# From the Urey–Bradley field to valence force constants

## Premises and conventions

I want the harmonic valence force constants of a bent XY₂ molecule, with X the central atom, in terms of the constants of a Urey–Bradley field. I write $R_1,R_2$ for the instantaneous X–Y bond lengths, $\theta$ for the angle between the bonds and $Q$ for the nonbonded Y···Y distance. My premises are these:

1. The nuclei move on a potential surface made of smooth bond, angle and nonbonded terms, $V=w(R_1)+w(R_2)+b(\theta)+U(Q)$.
2. $V$ is stationary at $R_1=R_2=r$, $\theta=\alpha$, with $0<\alpha<\pi$. There $Q=q$ and $V=V_0$.
3. The displacements $\Delta r_i=R_i-r$, $\Delta\alpha=\theta-\alpha$ and $\Delta q=Q-q$ are small, and I keep the energy through second order in them.

Expanding each term in its own variable gives the Urey–Bradley form

$$
\begin{aligned}
V-V_0={}&\sum_{i=1}^{2}\left[K'r\,\Delta r_i+\tfrac12K\,\Delta r_i^2\right]+H'r^2\Delta\alpha+\tfrac12Hr^2\Delta\alpha^2\\
&+F'q\,\Delta q+\tfrac12F\,\Delta q^2 .
\end{aligned}\tag{1}
$$

Angles are in radians. The primes are labels, and all six constants have the dimension of force per length. In particular

$$
F'=\frac1q\left.\frac{dU}{dQ}\right|_q,\qquad F=\left.\frac{d^2U}{dQ^2}\right|_q .
$$

I define the valence constants by

$$
V-V_0=\tfrac12f_r\left(\Delta r_1^2+\Delta r_2^2\right)+f_{rr}\,\Delta r_1\Delta r_2+f_{r\alpha}\left(\Delta r_1+\Delta r_2\right)\Delta\alpha+\tfrac12f_\alpha\,\Delta\alpha^2 .\tag{2}
$$

With this convention $f_{r\alpha}$ is a force and $f_\alpha$ an energy.

A triangle has three independent internal coordinates, while (1) uses four. Stationarity therefore does not make the separate linear terms of (1) vanish. Since $\Delta q$ appears linearly there, I need it through second order in $\Delta r_1$, $\Delta r_2$ and $\Delta\alpha$.

## The nonbonded distance to second order

The law of cosines gives

$$
Q^2=R_1^2+R_2^2-2R_1R_2\cos\theta .
$$

I set $s=\sin(\alpha/2)$ and $t=\cos(\alpha/2)$, so that $\sin\alpha=2st$, $\cos\alpha=t^2-s^2$ and $q=2rs$. Subscripts $1,2,\theta$ on $Q$ denote derivatives with respect to $R_1,R_2,\theta$ at equilibrium. One differentiation gives

$$
qQ_1=qQ_2=r(1-\cos\alpha)=2rs^2,\qquad qQ_\theta=r^2\sin\alpha=2r^2st ,
$$

so $Q_1=Q_2=s$ and $Q_\theta=rt$. A second differentiation gives $qQ_{jk}=\tfrac12(Q^2)_{jk}-Q_jQ_k$, which I evaluate case by case:

$$
\begin{aligned}
qQ_{11}=qQ_{22}&=1-s^2=t^2,\\
qQ_{12}&=-\cos\alpha-s^2=-t^2,\\
qQ_{1\theta}=qQ_{2\theta}&=r\sin\alpha-rst=rst,\\
qQ_{\theta\theta}&=r^2\cos\alpha-r^2t^2=-r^2s^2 .
\end{aligned}
$$

Taylor's theorem now yields $\Delta q=\delta_1+\delta_2$ through second order, with

$$
\delta_1=s(\Delta r_1+\Delta r_2)+rt\,\Delta\alpha ,\tag{3}
$$

$$
\delta_2=\frac1{2q}\left[t^2(\Delta r_1-\Delta r_2)^2+2rst\,(\Delta r_1+\Delta r_2)\Delta\alpha-r^2s^2\Delta\alpha^2\right].\tag{4}
$$

## Equilibrium and the mapping

I insert (3) and (4) in (1). The first-order part is

$$
(K'r+F'qs)(\Delta r_1+\Delta r_2)+(H'r^2+F'qrt)\,\Delta\alpha .
$$

These three displacements are independent, so premise 2 makes both coefficients vanish. With $q=2rs$,

$$
K'=-2s^2F',\qquad H'=-2stF' .\tag{5}
$$

One linear constant, $F'$, remains free. For a repulsion $F'<0$, and (5) gives $K'>0$: the bonds are under a tension $K'r$ at equilibrium.

The second-order part is

$$
\tfrac12K\left(\Delta r_1^2+\Delta r_2^2\right)+\tfrac12Hr^2\Delta\alpha^2+\tfrac12F\delta_1^2+F'q\,\delta_2 ,
$$

because $\delta_1\delta_2$ and $\delta_2^2$ are of third and fourth order. I expand the last two terms and collect the coefficient of each monomial of (2):

| Monomial | From $\tfrac12F\delta_1^2$ | From $F'q\,\delta_2$ |
|---|---|---|
| $\tfrac12\Delta r_i^2$ | $s^2F$ | $t^2F'$ |
| $\Delta r_1\Delta r_2$ | $s^2F$ | $-t^2F'$ |
| $\Delta r_i\Delta\alpha$ | $rstF$ | $rstF'$ |
| $\tfrac12\Delta\alpha^2$ | $r^2t^2F$ | $-r^2s^2F'$ |

Adding the $K$ and $H$ terms and comparing with (2), I obtain the mapping, valid under premises 1–3:

$$
\boxed{\begin{aligned}
f_r&=K+s^2F+t^2F',\\
f_{rr}&=s^2F-t^2F',\\
f_{r\alpha}&=rst\,(F+F'),\\
f_\alpha&=r^2\left(H+t^2F-s^2F'\right).
\end{aligned}}\tag{6}
$$

Neither interaction constant contains $K$ or $H$; both come from the nonbonded term.

## The inverse mapping and a power-law repulsion

The second and third lines of (6) are two linear equations for $F$ and $F'$. Since $s$ and $t$ are nonzero and $s^2+t^2=1$, their solution is

$$
F=f_{rr}+\frac ts\,\frac{f_{r\alpha}}r,\qquad F'=\frac st\,\frac{f_{r\alpha}}r-f_{rr}.
$$

Substituting these in the first and fourth lines gives

$$
K=f_r+f_{rr}\cos\alpha-\frac{f_{r\alpha}}r\sin\alpha,\qquad
H=\frac{f_\alpha}{r^2}-f_{rr}-2\,\frac{f_{r\alpha}}r\cot\alpha .
$$

With $F'$ free, the mapping is thus one-to-one, and any field of the form (2) can be written in Urey–Bradley form.

To reduce the number of constants I add a fourth premise: $U=CQ^{-n}$, with $C>0$ and a prescribed $n>0$. Then $F'=-nCq^{-n-2}$ and $F=n(n+1)Cq^{-n-2}$, so

$$
F'=-\frac{F}{n+1}.\tag{7}
$$

The interaction constants become

$$
f_{rr}=\frac{1+ns^2}{n+1}\,F,\qquad f_{r\alpha}=\frac{n\,rst}{n+1}\,F .
$$

Both are positive, and their ratio is fixed by the geometry and the exponent:

$$
\frac{f_{r\alpha}}{r f_{rr}}=\frac{nst}{1+ns^2}.\tag{8}
$$

## Vibrational wavenumbers of XY₂

I choose the symmetry coordinates

$$
S_1=\frac{\Delta r_1+\Delta r_2}{\sqrt2},\qquad S_2=r\,\Delta\alpha,\qquad S_3=\frac{\Delta r_1-\Delta r_2}{\sqrt2}.
$$

Equation (2) becomes $V-V_0=\tfrac12\sum_{jk}\Phi_{jk}S_jS_k$, where the symmetric matrix $\Phi$ has $\Phi_{13}=\Phi_{23}=0$ and, by (6),

$$
\begin{aligned}
\Phi_{11}&=f_r+f_{rr}=K+2s^2F, &\Phi_{12}&=\sqrt2\,f_{r\alpha}/r=\sqrt2\,st\,(F+F'),\\
\Phi_{22}&=f_\alpha/r^2=H+t^2F-s^2F',\quad &\Phi_{33}&=f_r-f_{rr}=K+2t^2F' .
\end{aligned}\tag{9}
$$

I can check $\Phi_{33}$ directly. For $\Delta r_1=-\Delta r_2=x$ at fixed angle, the law of cosines gives $Q^2=q^2+4t^2x^2$. Hence $\Delta q=2t^2x^2/q$ through second order, and the nonbonded energy is $2t^2F'x^2=t^2F'S_3^2$, as (9) requires.

For $K>0$, $H>0$ and the repulsion (7), I have $\Phi_{11}>2s^2F$, $\Phi_{22}>t^2F$ and $\Phi_{12}^2<2s^2t^2F^2$. The block of $S_1$ and $S_2$ is then positive definite, and $\Phi$ as a whole is positive definite if $K>2t^2F/(n+1)$.

For the frequencies I use Wilson's GF method for small vibrations of a nonrotating molecule. The squared angular frequencies $\lambda$ are the eigenvalues of $G\Phi$, where

$$
G_{jk}=\sum_a\mu_a\,\mathbf B_{ja}\cdot\mathbf B_{ka}.
$$

Here $\mu_a=1/m_a$, and $\mathbf B_{ja}$ is the gradient of $S_j$ with respect to the position of atom $a$. First derivatives suffice because (2) has no linear term.

I place X at the origin and the bonds along $\mathbf e_{1,2}=(\pm s,t)$. The in-plane unit vectors normal to the bonds that open the angle are $\mathbf p_{1,2}=(\pm t,-s)$. For atomic displacements $\mathbf u_a$, to first order,

$$
\Delta r_i=\mathbf e_i\cdot(\mathbf u_i-\mathbf u_X),\qquad r\,\Delta\alpha=\sum_{i=1}^2\mathbf p_i\cdot(\mathbf u_i-\mathbf u_X).
$$

The gradients of $S_1,S_2,S_3$ at X are therefore $(0,-\sqrt2\,t)$, $(0,2s)$ and $(-\sqrt2\,s,0)$. At the two Y atoms they are $\mathbf e_i/\sqrt2$, $\mathbf p_i$ and $\pm\mathbf e_i/\sqrt2$. The scalar products give $G_{13}=G_{23}=0$ and

$$
\begin{aligned}
G_{11}&=\mu_Y+2t^2\mu_X,\quad &G_{12}&=-2\sqrt2\,st\,\mu_X,\\
G_{22}&=2\mu_Y+4s^2\mu_X,\quad &G_{33}&=\mu_Y+2s^2\mu_X .
\end{aligned}
$$

The block of $G\Phi$ belonging to $S_1$ and $S_2$ has trace and determinant

$$
\tau=G_{11}\Phi_{11}+2G_{12}\Phi_{12}+G_{22}\Phi_{22},\qquad
D=2\mu_Y(\mu_Y+2\mu_X)\left(\Phi_{11}\Phi_{22}-\Phi_{12}^2\right).
$$

The two symmetric modes and the antisymmetric stretch thus have

$$
\lambda_{1,2}=\tfrac12\left(\tau\pm\sqrt{\tau^2-4D}\right),\qquad
\lambda_3=(K+2t^2F')(\mu_Y+2s^2\mu_X).\tag{10}
$$

The harmonic wavenumbers are $\tilde\nu_k=\sqrt{\lambda_k}/(2\pi c)$, with $c$ the speed of light.

## The breathing mode of tetrahedral XY₄

I now apply premises 1–3 to a regular tetrahedron with four bond terms, six angle terms and six nonbonded terms. Here $\cos\alpha=-1/3$, so $s^2=2/3$ and $t^2=1/3$.

A displacement that preserves the full tetrahedral symmetry must leave X fixed and move each Y along its bond by the same amount $x$. The totally symmetric displacements thus form a one-dimensional space, which makes this breathing motion a normal mode. The angles stay fixed and each $\Delta q$ equals $2sx$, so

$$
V-V_0=4\left(K'r+3sqF'\right)x+2\left(K+6s^2F\right)x^2 .
$$

Stationarity gives $K'=-6s^2F'=-4F'$ and leaves $V-V_0=2(K+4F)x^2$. The kinetic energy is $2m_Y\dot x^2$, and therefore

$$
\lambda_1(\mathrm{XY_4})=\frac{K+4F}{m_Y}.\tag{11}
$$

The mapping gives the same stiffness. Each bond belongs to three Y–X–Y triangles and each pair of bonds to one, so at fixed angles $f_r=K+2F+F'$ and $f_{rr}=(2F-F')/3$. In the breathing combination $f_r+3f_{rr}=K+4F$, the constant $F'$ cancels.

## Numerical illustration: a model of SO₂

I take X = S and Y = O, with given masses of 32 amu and 16 amu. The remaining inputs are assumed model parameters, so the results belong to the model:

- geometry: $r$ = 1.4 Å and $\alpha$ = 120°;
- force constants: $K$ = 1000 N/m, $H$ = 70 N/m and $F$ = 50 N/m;
- repulsion exponent: $n$ = 9.

The O···O distance is $q$ = 2.42 Å, and (7) gives $F'$ = −5 N/m. The oxygen atoms repel each other with a force $-F'q$ = 1.21 × 10⁻⁹ N, and by (5) each bond carries a tension of 1.05 × 10⁻⁹ N. The ratio (8) is 0.503.

I evaluate (6) and (10) for the full field, then with $F'$ set to zero, and then with the whole nonbonded term removed. The geometry, $K$ and $H$ are the same in all three cases, and $K'$ and $H'$ follow (5).

| Quantity | Full field | $F'=0$ | $F=F'=0$ |
|---|---|---|---|
| $f_r$ (N/m) | 1036.25 | 1037.50 | 1000.00 |
| $f_{rr}$ (N/m) | 38.75 | 37.50 | 0 |
| $f_{r\alpha}/r$ (N/m) | 19.49 | 21.65 | 0 |
| $f_\alpha/r^2$ (N/m) | 86.25 | 82.50 | 70.00 |
| $\tilde\nu_1$ (cm⁻¹) | 1190.8 | 1188.4 | 1163.2 |
| $\tilde\nu_2$ (cm⁻¹) | 540.3 | 528.8 | 482.6 |
| $\tilde\nu_3$ (cm⁻¹) | 1360.8 | 1362.5 | 1362.5 |

Switching on the curvature $F$ raises both symmetric wavenumbers and leaves $\tilde\nu_3$ unchanged, since $\lambda_3$ does not contain $F$. Adding the slope term $F'$ then raises $\tilde\nu_1$ by 0.20 %, raises $\tilde\nu_2$ by 2.2 % and lowers $\tilde\nu_3$ by 0.13 %. In this model the linear nonbonded term has its largest relative effect on the lowest mode, $\tilde\nu_2$.

The gap between the curves with and without $F'$ is widest for $\tilde\nu_2$, and it grows with the strength of the repulsion. I plot the shift of each wavenumber from its value at $F=F'=0$ against $F$, holding the geometry, $K$ = 1000 N/m, $H$ = 70 N/m and $n$ = 9 fixed, so that in the full field $F'$ follows (7). Both symmetric wavenumbers rise, while $\tilde\nu_3$ falls slightly through $F'$ alone; its shift for $F'=0$ is zero and is not drawn.

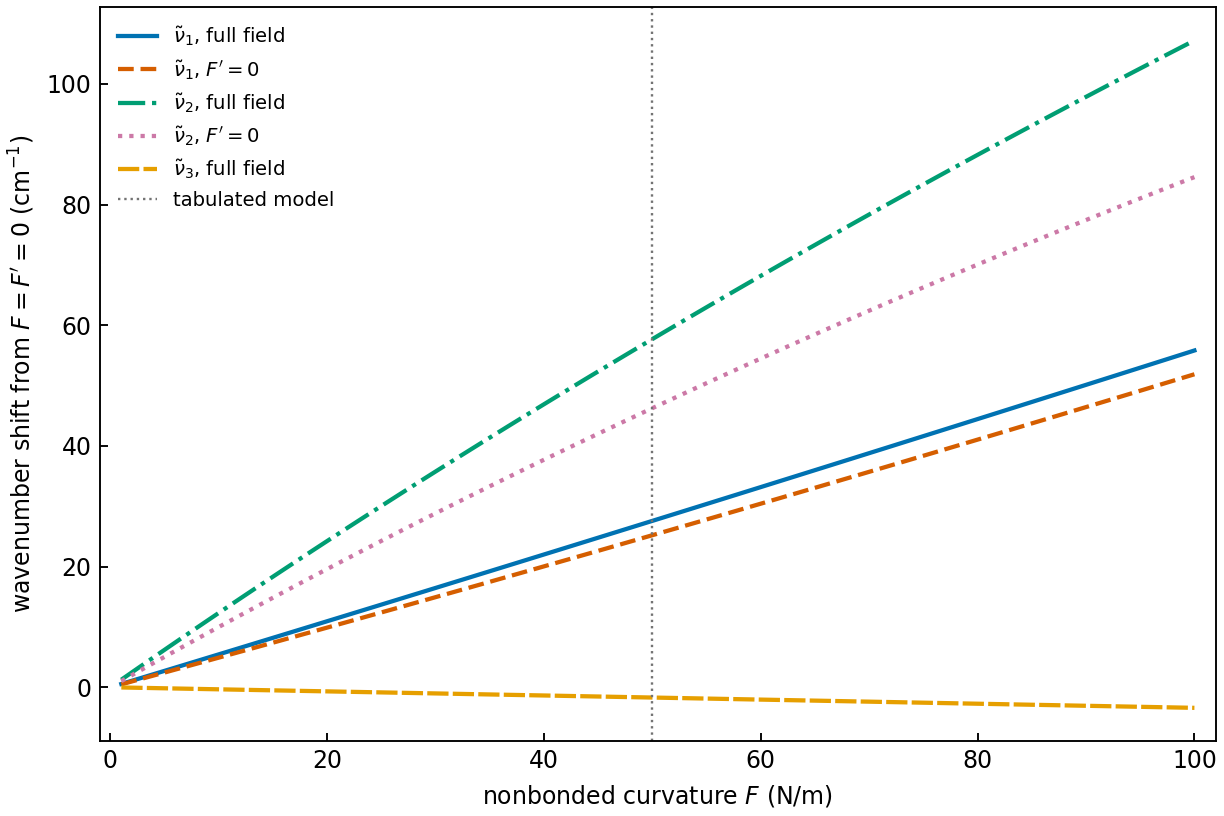

